BIAXIAL MODULI OF CUBIC (100) AND (111) FILMS
Seven problems from office hours

PROBLEM 1. What fixes the strain in a film grain?

LECTURER: Take one grain of a cubic film. The axes x, y, z run along its cube edges, and n is the unit vector normal to the film. Strains are small and counted from the stress-free lattice, and tension is positive. ε_ij is the tensor strain, so ε_xy is half the engineering shear. Hooke's law for the cubic crystal is

σ_xx = C11 ε_xx + C12 (ε_yy + ε_zz), and cyclically
σ_xy = 2 C44 ε_xy, and cyclically.

The substrate imposes the same strain e along every direction in the film plane. The top surface is free, so σ·n = 0 there. We take the strain as uniform in the grain, so σ·n = 0 holds through the whole thickness. Show that these conditions fix the complete strain tensor, provided that every nonzero strain costs positive energy.

Solution

STUDENT: A symmetric strain tensor has six components, and the substrate sets three of them. What stops the grain from shearing out of the plane?

LECTURER: The free surface supplies three more linear equations. We have to show that they leave no freedom. Start from the energy density w = ½ Σ σ_ij ε_ij, summed over all i and j. Define

H = C11 + 2 C12
T = ε_xx + ε_yy + ε_zz
D² = (ε_xx − T/3)² + (ε_yy − T/3)² + (ε_zz − T/3)².

Inserting Hooke's law and sorting the terms gives

w = (H/6) T² + ½ (C11 − C12) D² + 2 C44 (ε_xy² + ε_yz² + ε_zx²).

The three parts can be switched on separately. So w is positive for every nonzero strain if and only if H, C11 − C12 and C44 are all positive. We assume that from here on.

STUDENT: That is a statement about energy. How does it forbid a second solution?

LECTURER: Suppose two strain tensors satisfy all the conditions, and call their difference δ. Both have the same in-plane components, so δ has none. It can therefore be written as

δ_ij = ½ (n_i a_j + a_i n_j)

with some vector a. Let s be the stress that belongs to δ. Hooke's law is linear, so s·n is the difference of two zero tractions and vanishes. The energy density of δ is then

½ Σ s_ij δ_ij = ½ a·(s·n) = 0.

Zero energy means δ = 0, so the two strains are the same.

STUDENT: Uniqueness is not existence. There might be no solution at all.

LECTURER: We have three linear equations for three unknown components. If such a square system has at most one solution, its matrix is invertible, and a solution exists. The practical consequence is that we may propose a strain by symmetry. If it meets the conditions, it is the strain of the grain.

PROBLEM 2. The (100) grain

LECTURER: Let the film normal be the z axis. Find the stress in the plane and the biaxial modulus M100, defined by σ = M100 e.

Solution

STUDENT: Both in-plane strains equal e. Hooke's law then gives σ_xx = C11 e + C12 e + C12 ε_zz. Why can I not leave out the last term and call C11 + C12 the modulus?

LECTURER: Leaving it out means ε_zz = 0. Check what that does to the surface:

σ_zz = C12 (e + e) + C11 · 0 = 2 C12 e.

For C12 ≠ 0 and e ≠ 0 the surface would carry a normal stress, against the premise. So propose a strain with ε_xx = ε_yy = e, no shear, and an unknown normal strain ε_n = ε_zz. The free surface requires

2 C12 e + C11 ε_n = 0, hence ε_n = −2 (C12/C11) e.

The shear components σ_xz and σ_yz vanish because the shear strains do. All conditions are met, and by Problem 1 this is the solution.

STUDENT: Then the in-plane stress is

σ_xx = σ_yy = (C11 + C12) e − 2 (C12²/C11) e.

LECTURER: So the modulus is

M100 = C11 + C12 − 2 C12²/C11.

Put everything over C11. The numerator C11² + C11 C12 − 2 C12² factors, and

M100 = (C11 − C12)(C11 + 2 C12)/C11 = (C11 − C12) H/C11.

STUDENT: I computed the stress along the cube edges. What about a direction at 45° in the plane?

LECTURER: The in-plane stress has equal diagonal components and σ_xy = 0. It is a multiple of the in-plane unit tensor, so a rotation about n leaves it unchanged. The stress is M100 e along every in-plane direction.

PROBLEM 3. The stored energy

LECTURER: Show that a grain with biaxial modulus M and in-plane strain e stores the energy density w = M e².

Solution

STUDENT: A bar pulled along one axis with σ = Y e stores ½ Y e². I expect a factor ½ here too.

LECTURER: Count the stresses that do work. Let the in-plane strain grow from 0 to e, and call its running value e′. When it grows by de′, the stress M e′ does work along two perpendicular in-plane directions. Per unit volume this is

dw = M e′ de′ + M e′ de′ = 2 M e′ de′.

Integration from 0 to e gives w = M e². Each direction contributes ½ M e², and there are two of them.

STUDENT: The grain also changes its thickness. That is a third strain, and you have given it no work.

LECTURER: The work along the normal is σ_nn dε_n, and σ_nn = 0 at every stage. The thickness change affects the energy through the value of M, which was computed with the surface free.

STUDENT: And if the film is compressed?

LECTURER: Then e is negative, the stress M e is negative, and w = M e² has the same value as for tension of equal size.

PROBLEM 4. The (111) grain

LECTURER: Now let n = (1, 1, 1)/√3. The substrate again imposes e along every in-plane direction. Find M111.

Solution

STUDENT: The film plane no longer contains a cube edge. Do I have to rotate the whole stiffness tensor?

LECTURER: We can rotate the strain into the cube axes instead, because Hooke's law is simple there. Propose a strain e in the plane and ε_n along n, without shear between them:

ε_ij = e (δ_ij − n_i n_j) + ε_n n_i n_j.

Here δ_ij is the unit tensor. Every product n_i n_j equals 1/3, so

each diagonal component: ε_d = (2e + ε_n)/3
each off-diagonal component: ε_o = (ε_n − e)/3.

STUDENT: So a strain without shear in the film frame has shear components in the cube frame. That is where C44 comes in?

LECTURER: Yes. Hooke's law gives equal diagonal stresses and equal off-diagonal stresses:

σ_d = (C11 + 2 C12) ε_d = H (2e + ε_n)/3
σ_o = 2 C44 ε_o = 2 C44 (ε_n − e)/3.

Now form the traction σ·n. Each of its three components is (σ_d + 2 σ_o)/√3, so it points along n. It has no in-plane part, whatever ε_n is. One condition remains:

σ_d + 2 σ_o = 0
H (2e + ε_n) + 4 C44 (ε_n − e) = 0
ε_n = −2e (H − 2 C44)/(H + 4 C44).

The proposed strain meets every condition, so by Problem 1 it is the solution.

STUDENT: How do I read the in-plane stress from σ_d and σ_o?

LECTURER: Take an in-plane unit vector t. Its components sum to zero, because t·n = 0. Hence t_x² + t_y² + t_z² = 1, and the sum of all products t_i t_j with i ≠ j is 0 − 1 = −1. The stress along t is therefore

σ = σ_d − σ_o,

the same for every t. With σ_d = −2 σ_o this becomes

σ = −3 σ_o = 2 C44 (e − ε_n).

Insert ε_n:

e − ε_n = e [H + 4 C44 + 2H − 4 C44]/(H + 4 C44) = 3H e/(H + 4 C44).

The result is

M111 = 6 C44 H/(H + 4 C44) = 6 C44 (C11 + 2 C12)/(C11 + 2 C12 + 4 C44).

PROBLEM 5. Which orientation stores less energy?

LECTURER: Both grains sit on the same substrate and have the same e. Decide which one stores less energy.

Solution

STUDENT: The two formulas look unrelated. I would have to insert numbers for each material.

LECTURER: Compare the reciprocals. For the (100) grain use 3 C11 = H + 2 (C11 − C12), which follows from the definition of H:

1/M100 = C11/[(C11 − C12) H] = 1/[3 (C11 − C12)] + 2/(3H).

For the (111) grain divide term by term:

1/M111 = (H + 4 C44)/(6 C44 H) = 1/(3 · 2 C44) + 2/(3H).

Both have the form

1/M = 1/(3S) + 2/(3H),

with S = C11 − C12 for (100) and S = 2 C44 for (111).

STUDENT: Why does each orientation pick a single shear constant?

LECTURER: Go back to the energy in Problem 1. The (100) strain has no off-diagonal components in the cube frame, so the C44 part is zero. The (111) strain has three equal diagonal components, so D = 0 and the C11 − C12 part is zero. The part with H appears in both.

STUDENT: Then the comparison reduces to the two values of S?

LECTURER: Subtract the reciprocals, and H drops out:

1/M111 − 1/M100 = (1/3) [1/(2 C44) − 1/(C11 − C12)].

The larger S gives the larger M. In terms of the moduli themselves,

M111 − M100 = H² (2 C44 − C11 + C12)/[C11 (H + 4 C44)].

The factors H², C11 and H + 4 C44 are positive. Here C11 > 0 follows from 3 C11 = H + 2 (C11 − C12). Since w = M e², we have for e ≠ 0:

2 C44 > C11 − C12: the (100) grain stores less energy
2 C44 < C11 − C12: the (111) grain stores less energy
2 C44 = C11 − C12: both store the same.

PROBLEM 6. Equal stress instead of equal strain

LECTURER: Suppose that the grains carry the same in-plane stress σ, held by a constant external load, instead of the same strain. Compare the stored energies, and then the total energy of grain and load.

Solution

STUDENT: With e = σ/M the stored energy is

w = M (σ/M)² = σ²/M.

Now the grain with the larger modulus stores less. The order has turned around. Does the elastic preference turn around with it?

LECTURER: The stored energy is not the whole account. When the grain strains by e, the load does work σ e along each of two directions, and the energy of the load falls by 2σe per unit volume of film. The quantity that is lowest in equilibrium at constant load is

g = M e² − 2σe.

Setting its derivative 2M e − 2σ to zero gives e = σ/M, which is the condition we started from. The value there is

g = σ²/M − 2σ²/M = −σ²/M.

STUDENT: A smaller M makes g more negative. So the softer orientation is lower again.

LECTURER: Yes. At fixed strain the energy to compare is M e², and at fixed load it is −σ²/M. Both are lower for the smaller modulus. What reverses is the stored part taken alone. A comparison of grains therefore has to say what is held fixed.

PROBLEM 7. A cubic TiN barrier film

LECTURER: Take a TiN barrier film 10 nm thick with (100) and (111) grains, under a given tensile in-plane strain e = 0.4 %. Assign each grain the bulk elastic constants of rock-salt TiN. The compiled values listed by X. Wang et al. 2016, with no temperature stated, are

C11 = 625 GPa
C12 = 165 GPa
C44 = 163 GPa.

Find both moduli, the stresses and the energies, and decide which orientation the elastic energy favours.

Solution

STUDENT: C11 is much larger than C12. May I set C12 to zero and save some work?

LECTURER: Test it. The ratio C11/C12 is 3.79. With r = C12/C11 the modulus reads

M100 = C11 (1 + r − 2r²),

so the correction starts at first order in r. The full formulas give

M100 = 703 GPa
M111 = 581 GPa.

With C12 = 0 the first would be C11 itself, which is 11.1 % too low. The second would be 17.6 % too low. We keep C12.

STUDENT: At least a large C11 should tell me which orientation wins.

LECTURER: Not without C44. The criterion of Problem 5 compares

2 C44 = 326 GPa
C11 − C12 = 460 GPa.

The first is smaller, so M111 < M100. In this film the (111) grains store less energy at equal strain. For e = 0.4 % the results are

(100): stress 2.81 GPa, energy density 11.2 J/cm³
(111): stress 2.32 GPa, energy density 9.30 J/cm³.

The normal strains are −0.211 % for (100) and −0.313 % for (111), so both grains become thinner.

The comparison of 2 C44 with C11 − C12 can be followed in a plot of both moduli against C44, with C11 = 625 GPa and C12 = 165 GPa held fixed. M100 does not depend on C44, while M111 rises with it and reaches M100 at C44 = (C11 − C12)/2 = 230 GPa. The TiN value of 163 GPa lies below this crossing, where the (111) grain has the smaller modulus.

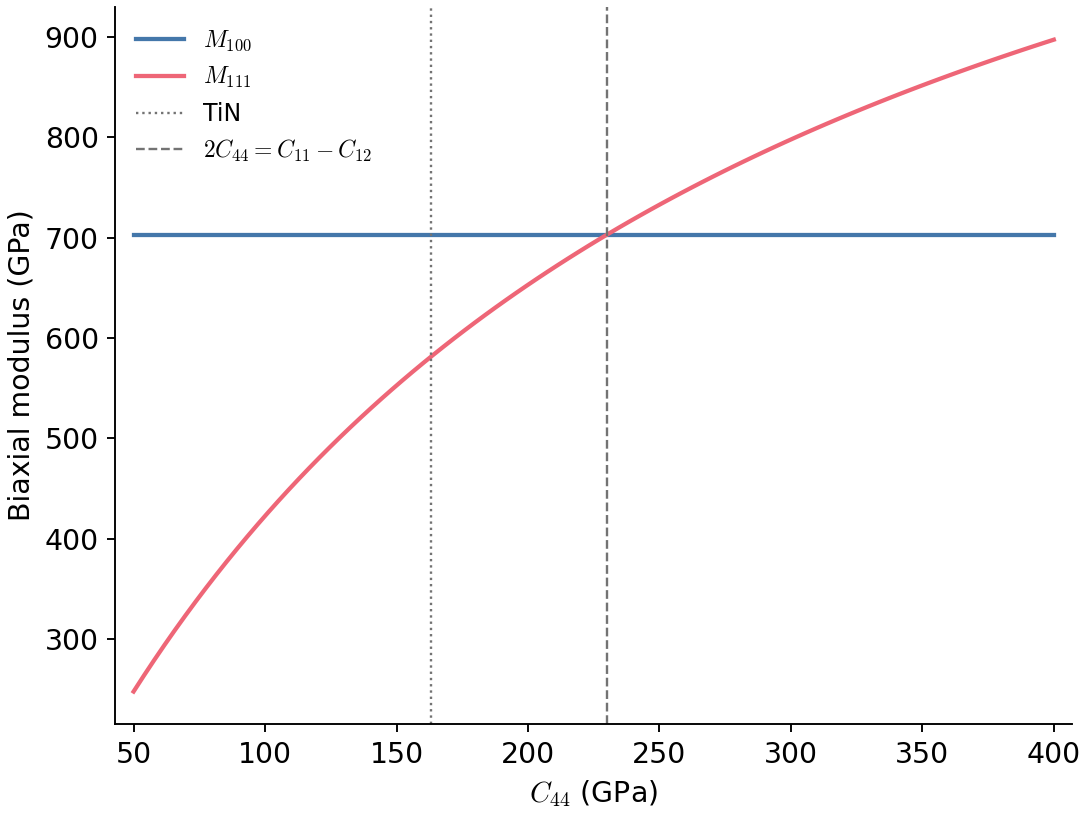

STUDENT: I have a second source. V. Krasnenko 2013 is listed with a bulk modulus of 288 GPa. Your constants do not reproduce that.

LECTURER: Work out what they imply. Under equal strain ε along x, y and z, the stress is H ε and the relative volume change is 3ε. The bulk modulus is therefore B = H/3, here 318 GPa. The two compiled values differ. Now keep C11 − C12 and C44 as they are, and put H = 3B with the other bulk modulus into 1/M = 1/(3S) + 2/(3H):

M100 = 668 GPa
M111 = 557 GPa.

Both moduli fall, and the order stays. It has to stay, because H cancels from the difference of the reciprocals.

STUDENT: Suppose that my grains share a stress of 2.5 GPa instead of a strain.

LECTURER: Then the stored energies σ²/M are 8.89 J/cm³ for (100) and 10.8 J/cm³ for (111). The (111) grain now stores more. With the load included, g is the negative of these numbers, and (111) is still the lower one.

STUDENT: So the film must end up with (111) texture?

LECTURER: That needs a further term. Return to fixed strain and let Δγ be the energy of surface plus interface per unit area of a (111) grain, minus that of a (100) grain. For film thickness t, and with these two contributions counted, the (111) grain has the lower energy per area when

t (M100 − M111) e² > Δγ.

For our film the left side is 0.0195 J/m². If Δγ is below this value, the sum favours (111). If Δγ is above it, the sum favours (100), although the elastic part still favours (111).

STUDENT: And a thicker film or a larger strain moves the balance?

LECTURER: The left side grows in proportion to t and to e². At fixed Δγ, doubling the thickness doubles the elastic advantage of (111), and doubling the strain multiplies it by four. The sign of that advantage comes from 2 C44 < C11 − C12, and neither thickness nor strain can change it.